Problem 1: What the mask sends out

Lecturer: A line grating of pitch p has one clear stripe per period. The stripe has width dp, with 0 < d < 1, and is centred on x = 0. Its amplitude transmission is 1. The background has amplitude transmission −t, with 0 ≤ t ≤ 1, where the minus sign is a phase shift of π. All lengths are at wafer scale, and the mask is thin: the field behind it is the incident field times the transmission function T(x). Find the amplitudes of orders 0 and ±1, defined by

A_m = (1/p) ∫ T(x) exp(−2πi m x/p) dx, taken over one period.

Solution

Student: The background now lets light through, so I expect every order to get stronger as t grows.

Lecturer: Test that by splitting T into two parts: a constant −t everywhere, plus 1 + t inside the clear stripe. The constant adds −t to order 0. It adds nothing to orders ±1, because exp(∓2πi x/p) integrates to zero over a full period. The stripe adds (1 + t)d to order 0, so

A₀ = −t + (1 + t)d = d − t(1 − d).

For order 1 the sine part of the exponential integrates to zero over the centred stripe, which leaves

A₁ = (1 + t)(1/p) ∫ cos(2πx/p) dx, from −dp/2 to dp/2,
A₁ = (1 + t)s, with s = sin(πd)/π.

T is even in x, so A₋₁ = A₁.

Student: Then order 0 goes down.

Lecturer: Yes. The derivatives with respect to t are −(1 − d) for A₀ and s for A₁. The first is negative and the second positive, so t moves the two amplitudes in opposite directions.

Problem 2: The image made by two orders

Lecturer: Light the grating with a dipole of two mutually incoherent point poles of equal intensity. Measure pupil coordinates f as refractive index times direction sine in image space. The pupil passes |f| ≤ N, where N is the numerical aperture, and the poles sit at f = −λ/(2p) and f = +λ/(2p), with λ the vacuum wavelength. The pupil function P has modulus 1 inside the aperture and obeys P(−f) = P(f). The electric field is parallel to the lines, so the fields of the orders add as scalars. Intensity is normalised to 1 for a fully clear mask. When do exactly two orders pass from each pole, and what is the image?

Solution

Student: Order 0 comes straight from the pole, and order 1 is shifted by λ/p. Where does that put them?

Lecturer: For the left pole, order m lands at f = (m − 1/2)λ/p. Orders 0 and 1 lie at −λ/(2p) and +λ/(2p). The next ones, −1 and 2, lie at −3λ/(2p) and +3λ/(2p). Exactly two orders pass when

λ/(2p) ≤ N < 3λ/(2p).

The field at the wafer is then

E(x) = P(λ/(2p)) [A₀ exp(−iπx/p) + A₁ exp(iπx/p)].

The common factor P has modulus 1, so

I(x) = A₀² + A₁² + 2A₀A₁ cos(2πx/p).

Student: That is one pole. The other one sends order −1 instead, so the fringes might shift and wash out.

Lecturer: They coincide. The right pole passes orders 0 and −1, and A₋₁ = A₁. Reversing the sign of x in the field leaves the cosine unchanged. Each pole carries half the source intensity, and the sum of two equal images with weights 1/2 is again I(x).

Student: And if the wafer is out of focus?

Lecturer: Defocus multiplies each order by a phase factor that depends on f². The two orders have the same f², so they get the same factor, and it drops out of the intensity. In this model the image does not change with focus.

Problem 3: The transmission that gives unit contrast

Lecturer: Define the contrast as V = (I_max − I_min)/(I_max + I_min). For a given d, find the t that makes V = 1 while the centre of the clear stripe stays bright.

Solution

Student: Why not t = 0? An opaque background should give the darkest lines.

Lecturer: The image decides that, so compute its extremes. A₁ is positive, and the cosine runs between −1 and 1. Hence

V = 2|A₀|A₁/(A₀² + A₁²),
1 − V = (|A₀| − A₁)²/(A₀² + A₁²).

Unit contrast therefore requires |A₀| = A₁. At t = 0 the amplitudes are A₀ = d and A₁ = s. Since sin(πd) < πd, we have s < d: order 0 is too strong, and part of it is left over where order 1 should cancel it.

Student: So the background removes the surplus of order 0. But |A₀| = A₁ has two solutions, one for each sign.

Lecturer: The sign sets the tone. With A₀ = −A₁ the intensity at x = 0 is (A₀ + A₁)² = 0, which is dark in the centre of the clear stripe. The problem excludes that. With A₀ = +A₁,

d − t(1 − d) = (1 + t)s
d − s = t(1 − d + s)

t = (d − s)/(1 − d + s), with s = sin(πd)/π.

Student: Could a second value of t work for the same d?

Lecturer: Not with this tone. A₀ falls and A₁ rises as t grows, so their difference passes through zero once.

Problem 4: Choosing duty and transmission together

Lecturer: The last result is a curve of pairs (d, t), all with unit contrast. Keep 0 ≤ t ≤ 1 and the same tone. Which pair on the curve gives the highest peak intensity?

Solution

Student: If all of them have V = 1, I would call them equally good.

Lecturer: They differ in brightness. Write A for the common value of A₀ and A₁. The image is

I(x) = 2A²[1 + cos(2πx/p)],

with peak 4A². From the formula for t, 1 + t = 1/(1 − d + s), so

A = (1 + t)s = s/(1 − d + s).

Student: Both s and 1 − d shrink when d is large. I can't see which way A goes.

Lecturer: Take the ratio A/(1 − A) = s/(1 − d), which rises whenever A rises. Put z = π(1 − d). Since sin(πd) = sin z, the ratio equals (sin z)/z. Its derivative is (z cos z − sin z)/z². The numerator is zero at z = 0 and has derivative −z sin z, which is negative for 0 < z < π. So (sin z)/z falls with z, and A rises with d.

Student: Then I push d towards 1.

Lecturer: The limit on t stops you. Put u = d − s, so that t = u/(1 − u). The derivative of u with respect to d is 1 − cos(πd), which is positive, so t rises with d along the curve. The largest allowed d is reached at t = 1, where u = 1/2:

d − sin(πd)/π = 1/2.

The root is d = 0.735. There A = 2s, and the peak intensity is 16s² = 0.886. This pair, with t = 1, is the joint optimum under the stated criterion: unit contrast first, then the highest peak.

Both curves rise with d: the background amplitude t that gives unit contrast with A₀ = A₁, and the peak intensity 4A² of the resulting image. The vertical line marks the joint optimum at d = 0.735, where t reaches 1; the pairs to its right are excluded.

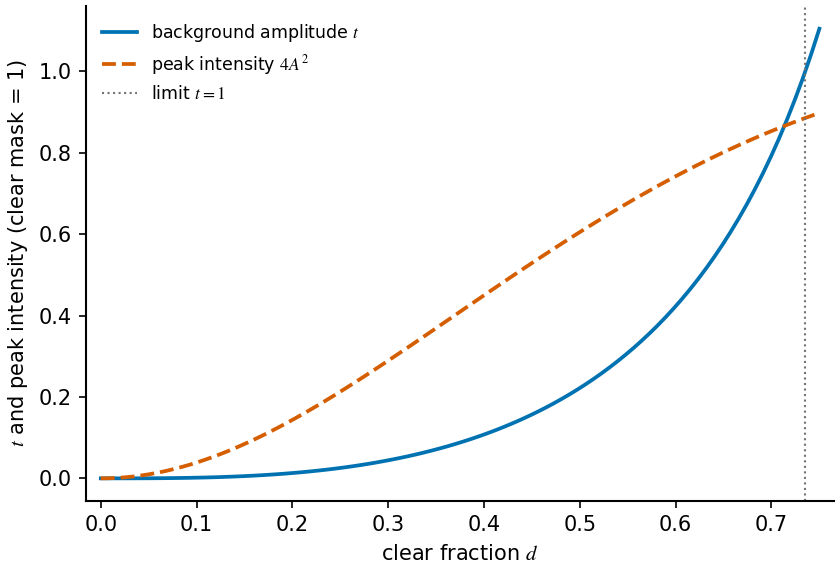

Problem 5: A 90 nm pitch with d = 0.5

Lecturer: Now apply this to ArF immersion imaging with dipole light. The pitch is 90 nm and the clear fraction is fixed at 0.5. The model uses an assumed wavelength of 193 nm, an assumed numerical aperture of 1.35 and an assumed fluid index of 1.44. Check the two-order condition, find t, and compare the image with that of an opaque background.

Solution

Student: First I want to see that order 2 stays out.

Lecturer: The two orders that should pass lie at |f| = λ/(2p) = 1.07, inside the aperture. Orders −1 and 2 from the left pole lie at |f| = 3.22, outside it. By symmetry the right pole also passes two orders. As a fraction of N, each pole sits at 0.794 of the pupil radius.

Student: Where does the immersion enter?

Lecturer: In |f| itself. It exceeds 1, and in a medium of index 1 no propagating wave has a direction sine above 1. In the model fluid the sine is f/n, with n the fluid index, and the two beams travel at ±48.1° to the axis.

Now the mask. At d = 1/2, s = 1/π, and the result of Problem 3 becomes

t = (1/2 − 1/π)/(1/2 + 1/π) = (π − 2)/(π + 2) = 0.222.

The intensity transmission of the background is t² = 0.0493, or 4.93 percent.

Student: So I let light through the dark part and the image gets darker there. Show me the numbers.

Lecturer: Here they are, with intensities relative to a fully clear mask.

Opaque background, t = 0:
A₀ = 0.500, A₁ = 0.318
peak 0.670, minimum 0.0330, contrast 0.906

Matched background, t = 0.222:
A₀ = A₁ = 0.389
peak 0.605, minimum 0, contrast 1

The minimum vanishes because the two orders now cancel completely midway between the clear stripes.

Student: But the peak went down. Did I gain anything at the line edge?

Lecturer: Use the normalised log-slope S = w |d ln I/dx| at the mask edge x = w/2, where w = dp = 45 nm is the clear width. At d = 1/2 the edge is x = p/4, where the cosine is zero. There I = A₀² + A₁² and |dI/dx| = (2π/p)·2A₀A₁. Multiplying by w = p/2 and dividing by I gives S = πV. The slope rises from 2.85 for the opaque background to π = 3.14 for the matched one.

Student: Suppose my background has an intensity transmission of 0.06 instead. Is the contrast ruined?

Lecturer: Put t = √0.06 = 0.245 into the amplitudes: A₀ = 0.378 and A₁ = 0.396. Order 1 is now the stronger one. The loss of contrast is

1 − V = (A₀ − A₁)²/(A₀² + A₁²) = 0.00117.

The mismatch enters squared, which keeps the loss below one percent here.

Student: And if the field lies in the plane of incidence instead of along the lines?

Lecturer: Then the scalar premise fails. The unit field vectors of the two beams are (cos θ, −sin θ) and (cos θ, sin θ), in components across the lines and along the axis, with θ the beam angle. Their dot product is cos² θ − sin² θ = cos 2θ, and it multiplies the interference term. For the matched mask the electric-field intensity in the fluid has contrast |cos 2θ| = 0.109. Since cos 2θ is negative here, the bright and dark positions are also exchanged. Unit contrast at this t belongs to the field parallel to the lines.

Student: One last objection. Problem 4 found a brighter pair, so why stay at d = 0.5?

Lecturer: Because this problem fixes d. If d were free, the joint optimum would raise the peak by a factor of 1.46, at the same unit contrast. With d = 0.5 fixed, the matching background has amplitude −0.222, which is 4.93 percent in intensity.